# Large-distance failure of the Heitler–London exchange energy in H₂

## Model and conventions

Two protons are clamped a distance $R$ apart. Lengths are in bohr and energies in hartree, $r_a$ and $r_b$ are the distances of an electron from the protons, and $\gamma$ is Euler's constant. The nonrelativistic, spin-independent Hamiltonian is

$$H=\sum_{i=1}^{2}\left(-\tfrac12\nabla_i^2-\frac1{r_{ai}}-\frac1{r_{bi}}\right)+\frac1{r_{12}}+\frac1R .$$

The orbitals are the normalised 1s functions $a=e^{-r_a}/\sqrt\pi$ and $b=e^{-r_b}/\sqrt\pi$. The Heitler–London spatial functions are $a(1)b(2)\pm b(1)a(2)$, with the upper sign for the singlet and the lower for the triplet. Their energy expectation values $E_s$ and $E_t$ define the exchange energy $J=(E_s-E_t)/2$, so negative $J$ puts the singlet lower. The result to be derived is

$$J=R^3e^{-2R}\left[-\frac{28}{45}+\frac{2}{15}L+o(1)\right],\qquad L=\gamma+\ln R, \tag{1}$$

where $o(1)$ vanishes as $R\to\infty$.

Each orbital solves the equation of its own atom with energy $-1/2$. Therefore

$$H\,a(1)b(2)=(-1+W)\,a(1)b(2),\qquad W=\frac1R+\frac1{r_{12}}-\frac1{r_{b1}}-\frac1{r_{a2}} .$$

Let $C$ be the diagonal element of $W$ in the product $a(1)b(2)$, and $X$ its element between that product and $b(1)a(2)$. In terms of the overlap density $n=ab$,

$$X=\frac{S^2}{R}-2SU+K, \tag{2}$$

$$S=\int n\,d^3r,\qquad U=\int\frac{n}{r_a}\,d^3r,\qquad K=\iint\frac{n(1)\,n(2)}{r_{12}}\,d^3r_1\,d^3r_2 .$$

The two attraction terms are equal because $n$ is symmetric under exchange of the protons. The energies are $E_{s,t}=-1+(C\pm X)/(1\pm S^2)$, and subtraction gives

$$J=\frac{X-CS^2}{1-S^4}. \tag{3}$$

> **Predict.** $C$ contains the proton repulsion $1/R$, so $CS^2$ contains the same term $S^2/R$ as $X$. Does $CS^2$ contribute to (1)?

It does not, because $C$ is the electrostatic energy of two neutral, spherical atoms. By Gauss's law one atom produces the potential $v(r)=e^{-2r}(1+1/r)$, and the energy of the other atom in it is

$$C=v(R)-\frac1\pi\int e^{-2(r_a+r_b)}\left(1+\frac1{r_a}\right)d^3r. \tag{4}$$

Since $r_a+r_b\ge R$, the exponential is at most $e^{-R}e^{-r_a}$, and $C=O(e^{-R})$. Once a derivation has shown that $S=O(R^2e^{-R})$ and $X=O(R^3e^{-2R}\ln R)$, equation (3) gives $J=X+O(R^4e^{-3R})$. The task is thus to find $S$, $U$ and $K$.

## First derivation: the Neumann expansion

### One-electron integrals

Take prolate spheroidal coordinates $\xi=(r_a+r_b)/R\ge1$ and $\eta=(r_a-r_b)/R\in[-1,1]$, with the azimuth $\varphi$ about the axis. Then

$$d^3r=\frac{R^3}{8}(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi,\qquad n=\frac{e^{-R\xi}}{\pi},\qquad r_a=\frac R2(\xi+\eta).$$

Integration over $\varphi$ and $\eta$ leaves

$$S=\frac{R^3}{4}\int_1^\infty\left(2\xi^2-\tfrac23\right)e^{-R\xi}d\xi=e^{-R}\left(1+R+\frac{R^2}{3}\right), \tag{5}$$

$$U=R^2\int_1^\infty\xi\,e^{-R\xi}d\xi=e^{-R}(1+R). \tag{6}$$

Doubling all lengths turns the subtracted term in (4) into $S(2R)/8+U(2R)/4$, so

$$C=e^{-2R}\left(\frac1R+\frac58-\frac{3R}{4}-\frac{R^2}{6}\right). \tag{7}$$

### The two-electron integral

The density $n$ does not depend on $\varphi$, so $1/r_{12}$ may be replaced by its azimuthal average. Neumann's expansion gives this average as

$$\frac2R\sum_{l=0}^\infty(2l+1)\,P_l(\xi_<)\,Q_l(\xi_>)\,P_l(\eta_1)\,P_l(\eta_2).$$

Here $\xi_<$ and $\xi_>$ are the smaller and the larger of $\xi_1$ and $\xi_2$, and $P_l$ and $Q_l$ are the Legendre functions of the first and second kind. In particular,

$$P_2=\frac{3\xi^2-1}{2},\qquad Q_0=\frac12\ln\frac{\xi+1}{\xi-1},\qquad Q_2=P_2Q_0-\frac{3\xi}{2}.$$

> **Predict.** The density does not depend on $\eta$ either. How many terms of the infinite sum survive the $\eta$ integrations?

Two survive. The volume element contains $\xi^2-\eta^2=\tfrac23[P_2(\xi)-P_2(\eta)]$. By orthogonality its projections $c_l(\xi)=\int_{-1}^1(\xi^2-\eta^2)P_l(\eta)\,d\eta$ vanish except for

$$c_0=\tfrac43P_2(\xi),\qquad c_2=-\tfrac4{15}.$$

The prefactors combine to $(R^3/4)^2(2/R)=R^5/8$. The two orderings of $\xi_1$ and $\xi_2$ contribute equally, which doubles this factor:

$$K=\frac{R^5}{4}\sum_{l=0,2}(2l+1)\int_1^\infty d\xi\,e^{-R\xi}c_l(\xi)Q_l(\xi)\int_1^\xi dx\,e^{-Rx}c_l(x)P_l(x).$$

Both inner integrals are multiples of one function, $F(\xi)=\int_1^\xi P_2(x)e^{-Rx}dx$. The factor multiplying $e^{-R\xi}F$ in the outer integral is

$$\tfrac{16}{9}P_2Q_0+\tfrac{16}{45}Q_2=\tfrac{8}{15}\left(4P_2Q_0-\xi\right),$$

and hence

$$K=\frac{2R^5}{15}\int_1^\infty e^{-R\xi}F(\xi)\left[4P_2(\xi)Q_0(\xi)-\xi\right]d\xi .$$

The exponential weights an interval of length $1/R$ above $\xi=1$, so substitute $\xi=1+s/R$. Then $P_2=1+3s/R+3s^2/(2R^2)$ and $F=e^{-R}f(s)/R$, and for every $R>0$

$$K=\frac{2}{15}R^3e^{-2R}\,I(R),\qquad I(R)=\int_0^\infty e^{-s}f(s)\,g(s)\,ds, \tag{8}$$

with

$$f=1-e^{-s}+\frac3R\left[1-(1+s)e^{-s}\right]+\frac{3}{R^2}\left[1-\left(1+s+\frac{s^2}{2}\right)e^{-s}\right],$$

$$g=2\left(1+\frac{3s}{R}+\frac{3s^2}{2R^2}\right)\ln\left(1+\frac{2R}{s}\right)-1-\frac sR .$$

### The limit of large distance

> **Predict.** Does $I(R)$ approach a constant as $R\to\infty$? Examine $g$ at fixed $s$.

It grows logarithmically, because $Q_0$ diverges at $\xi=1$. With $\ell=\ln(2R/s)$, the logarithm in $g$ equals $\ell+\ln(1+s/2R)$, where $s/2R$ means $s/(2R)$. Through order $1/R$ the terms $\pm s/R$ cancel, leaving $g=2\ell-1+6s\ell/R$.

The inequality $0\le y-\ln(1+y)\le y^2/2$ for $y\ge0$ bounds the remainder in $fg$, at large $R$, by $R^{-2}\ln R$ times a function integrable against $e^{-s}$. Therefore $I=I_0+I_1/R+O(R^{-2}\ln R)$. The coefficients follow from two derivatives of the gamma integral, valid for $m>0$:

$$\int_0^\infty e^{-ms}\ln s\,ds=-\frac{\gamma+\ln m}{m},\qquad\int_0^\infty s\,e^{-ms}\ln s\,ds=\frac{1-\gamma-\ln m}{m^2}.$$

The leading coefficient is

$$I_0=\int_0^\infty\left(e^{-s}-e^{-2s}\right)(2\ell-1)\,ds=\ln 2R-\frac12+\gamma-\ln2=L-\frac12 .$$

For the next one, put $h=(1+s)e^{-s}-(1+2s)e^{-2s}$. Its integral is $1$, and the integral of $h\ln s$ is $\tfrac12-\gamma+\ln2$. Collecting the $1/R$ terms of $fg$ gives

$$I_1=6\int_0^\infty h\,\ell\,ds-3\int_0^\infty\left[e^{-s}-(1+s)e^{-2s}\right]ds=6\left(L-\frac12\right)-\frac34=6L-\frac{15}{4}.$$

Equations (5) and (6) supply the rest of $X$:

$$\frac{S^2}{R}-2SU=R^3e^{-2R}\left[-\frac59-\frac2R+O(R^{-2})\right].$$

Adding $K$ from (8), with $-\tfrac59-\tfrac1{15}=-\tfrac{28}{45}$, yields

$$J=R^3e^{-2R}\left[-\frac{28}{45}+\frac{2}{15}L+\frac1R\left(\frac45L-\frac52\right)+O\!\left(\frac{\ln R}{R^2}\right)\right]. \tag{9}$$

This proves (1) and gives its first correction.

## Second derivation: electrostatics of a filament

This derivation starts again from (2). It treats $n$ as a charge distribution: $S$ is its total charge, $U$ its potential at a proton, and $K$ twice its electrostatic self-energy.

### The shape of the overlap density

> **Predict.** The density $n=e^{-(r_a+r_b)}/\pi$ is constant on the segment joining the protons. Does its width across that segment stay fixed, grow as $\sqrt R$, or grow as $R$?

It grows as $\sqrt R$. Let $z=Rt$ be the distance along the axis from the first proton, with $0<t<1$, and let $\rho$ be the distance from the axis. With $w=t(1-t)$, expansion of the two square roots at fixed $t$ gives

$$r_a+r_b=R+\frac{\rho^2}{2z}+\frac{\rho^2}{2(R-z)}+\dots=R+\frac{\rho^2}{2Rw}+O\!\left(\frac{\rho^4}{R^3}\right).$$

For $\rho$ of order $\sqrt R$ the last term is of order $1/R$. Each slice therefore tends to a Gaussian,

$$n\simeq\frac{e^{-R}}{\pi}\exp\left(-\frac{\rho^2}{2\sigma^2}\right),\qquad\sigma^2=Rw .$$

Its charge per unit length is $\lambda(z)=2\sigma^2e^{-R}=2Rw\,e^{-R}$. We take as a premise that limits found at fixed $t$ may be integrated over $0<t<1$, with the regions near and beyond the protons adding $o(R^3e^{-2R})$ to $X$.

The ratio of width to length vanishes as $R^{-1/2}$, so $r_a$ may be replaced by $z$ in $U$. Using $\int_0^1w\,dt=1/6$,

$$S\simeq\int_0^R\lambda\,dz=\frac{R^2}{3}e^{-R},\qquad U\simeq\int_0^R\frac{\lambda}{z}\,dz=R\,e^{-R}.$$

The proton repulsion and the attractions then contribute

$$\frac{S^2}{R}-2SU\simeq\left(\frac19-\frac23\right)R^3e^{-2R}=-\frac59R^3e^{-2R}. \tag{10}$$

### The self-energy

> **Predict.** Can the width also be set to zero in $K$?

It cannot, because $\int\lambda(z')\,dz'/|z-z'|$ diverges logarithmically at $z'=z$. Write $K=\int\lambda(z)\Phi(z)\,dz$, where $\Phi$ is the potential of the filament averaged over the charge of the slice at $z$. Split the sources at $|z'-z|=\delta$, with $\sqrt R\ll\delta\ll R$. The choice $\delta=R^{3/4}$ makes both $\sigma/\delta$ and $\delta/R$ vanish as $R^{-1/4}$, and they still vanish when multiplied by $\ln R$.

**Near sources.** Over this interval $\lambda$ and $\sigma$ are constant in the limit. For two points with transverse separation $d$, integration along the axis gives

$$\int_{-\delta}^{\delta}\frac{d\zeta}{\sqrt{\zeta^2+d^2}}=2\,\operatorname{arsinh}\frac{\delta}{d}\simeq\ln\frac{4\delta^2}{d^2}.$$

The two transverse positions are independent Gaussian vectors, so their difference has variance $2\sigma^2$ in each component. The variable $u=d^2/(4\sigma^2)$ therefore has the probability density $e^{-u}$, and

$$\langle\ln d^2\rangle=\ln4\sigma^2+\int_0^\infty e^{-u}\ln u\,du=\ln4\sigma^2-\gamma .$$

The near sources contribute

$$\Phi_{\rm near}\simeq\lambda(z)\left[\ln\frac{\delta^2}{\sigma^2}+\gamma\right].$$

**Far sources.** Here the distance between two points is $|z-z'|$ in the limit. Add and subtract $\lambda(z)$ in the numerator. The difference $\lambda(z')-\lambda(z)$ removes the singularity, so its integral may be extended across the excluded interval:

$$\Phi_{\rm far}\simeq\lambda(z)\ln\frac{z(R-z)}{\delta^2}+\int_0^R\frac{\lambda(z')-\lambda(z)}{|z'-z|}\,dz' .$$

> **Predict.** The cutoff $\delta$ cancels in the sum. Does the remaining logarithm depend on the position of the slice?

It does not: $z(R-z)=R^2w$ and $\sigma^2=Rw$, so their ratio is $R$ for every slice. The local terms add up to $\lambda(z)L$.

For the remaining integral use $w(t')-w(t)=(t'-t)(1-t-t')$, which gives

$$\int_0^1\frac{w(t')-w(t)}{|t'-t|}\,dt'=\int_t^1(1-t-t')\,dt'-\int_0^t(1-t-t')\,dt'=\frac12-3w .$$

Thus $\Phi\simeq2Re^{-R}\left(wL+\tfrac12-3w\right)$. With $\int_0^1w^2dt=1/30$,

$$K\simeq4R^3e^{-2R}\int_0^1w\left(wL+\frac12-3w\right)dt=R^3e^{-2R}\left(\frac{2}{15}L-\frac1{15}\right). \tag{11}$$

The sum of (10) and (11) is again (1). In this derivation $\ln R$ is the logarithm of the squared ratio of length to width. It measures the repulsion of two electrons spread independently over the same filament, as the product $n(1)n(2)$ prescribes.

## Location of the sign change

The bracket in (1) increases without bound, so $J$ is positive at all sufficiently large $R$. Its leading form vanishes at $L=14/3$, that is, at

$$R_1=\exp\left(\frac{14}{3}-\gamma\right),$$

which is 59.7 bohr.

> **Predict.** The next term in (9) is of order $1/R$. Does it move the zero by a small fraction of a bohr or by several bohr, and in which direction?

It moves the zero inward by several bohr. At $R_1$ that term equals $37/(30R_1)$, while the slope of the leading bracket is $2/(15R_1)$. The factors $1/R_1$ cancel in the first-order shift, which is $-37/4$ bohr. Solving for the zero with the $1/R$ term included gives 50.7 bohr.

The full Heitler–London value follows from (2), (3) and (5)–(8), with $I(R)$ integrated numerically. The table lists $J/(R^3e^{-2R})$ at the three levels.

| $R$ (bohr) | Leading form (1) | With the $1/R$ term, (9) | Full expression |
|---|---|---|---|
| 20 | -0.14583 | -0.12791 | -0.11732 |
| 40 | -0.05341 | -0.03059 | -0.02718 |
| 49 | -0.02635 | -0.00441 | -0.00199 |
| 50 | -0.02366 | -0.00183 | 0.00051 |
| 60 | 0.00065 | 0.02127 | 0.02299 |
| 100 | 0.06876 | 0.08522 | 0.08594 |

The full expression changes sign between 49 and 50 bohr, at $R_0$ = 49.8 bohr, or 2.63 nm. At 60 bohr the model puts the triplet below the singlet by $2J$ = 7.6 × 10⁻⁴⁹ hartree.

Locating the sign change amounts to finding where $J/(R^3e^{-2R})$ crosses zero, and the figure shows this quantity at the three levels from 20 to 100 bohr. All three curves rise from negative values, where the singlet is lower, to positive values, where the model puts the triplet lower. Because the rise is slow, the small offset of the leading form carries its zero out to $R_1$ = 59.7 bohr, while the curve with the $1/R$ term crosses at 50.7 bohr, close to $R_0$ = 49.8 bohr.

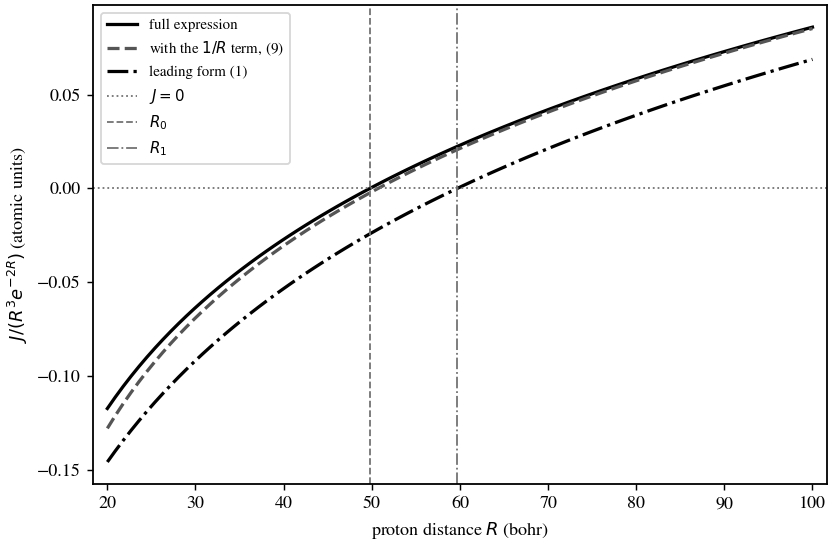

## Why the positive sign is a failure

> **Predict.** Can the lowest eigenstate of $H$ be a triplet at any $R$?

It cannot. For a neutral molecule with clamped nuclei, Zhislin's theorem makes the bottom of the spectrum a discrete eigenvalue. The positivity theorem for Schrödinger operators with Coulomb potentials then makes this level nondegenerate among all spatial functions, with a positive eigenfunction.

Exchanging the electrons produces another positive eigenfunction with the same energy and norm, which must be the same function. The ground state is therefore spatially symmetric, and the Pauli principle pairs it with the spin singlet. If $\mathcal E_s$ and $\mathcal E_t$ are the lowest singlet and triplet energies of $H$, then $\mathcal J=(\mathcal E_s-\mathcal E_t)/2$ is negative at every $R$. A positive $J$ has the wrong sign.

The dependence on $R$ fails too. The Herring–Flicker law for this Hamiltonian, used here without proof, states that $\mathcal J\sim-A\,R^{5/2}e^{-2R}$ as $R\to\infty$, with a positive constant $A$. Together with (1) it gives

$$\frac{J}{\mathcal J}\sim-\frac{2}{15A}\,R^{1/2}\left(L-\frac{14}{3}\right)\longrightarrow-\infty .$$

The variational principle is not violated. It makes the errors $E_s-\mathcal E_s$ and $E_t-\mathcal E_t$ nonnegative, but $J-\mathcal J$ is half their difference, whose sign it leaves open. Wherever $J>0$, the singlet error exceeds the triplet error.

## What each route assumes

**Both routes** use clamped protons, the spin-independent Hamiltonian $H$, and the two Heitler–London functions built from undistorted 1s orbitals of exponent 1. They share the reduction to (2)–(4). Neither uses the positivity theorem or the Herring–Flicker law, which enter in the comparison with $\mathcal J$.

**The Neumann route** uses the expansion of $1/r_{12}$, integrated term by term. The sum stops at $l=2$ because the two orbitals have equal exponents, which makes $n$ independent of $\eta$. Equations (5)–(8) hold for every $R>0$, and large $R$ enters at the expansion of $I(R)$, whose remainder was bounded. This route yields the leading form, its correction and the zero $R_0$ of the full expression.

**The filament route** takes $R$ large from the start. It uses Gaussian slices, a cutoff with $\sqrt R\ll\delta\ll R$, and the premise that the end regions add $o(R^3e^{-2R})$ to $X$. The agreement of (10) and (11) with the Neumann route confirms that premise. Since it discards the $1/R$ term of the bracket, this route yields the leading form (1) and the estimate $R_1$, which lies 9.9 bohr beyond $R_0$.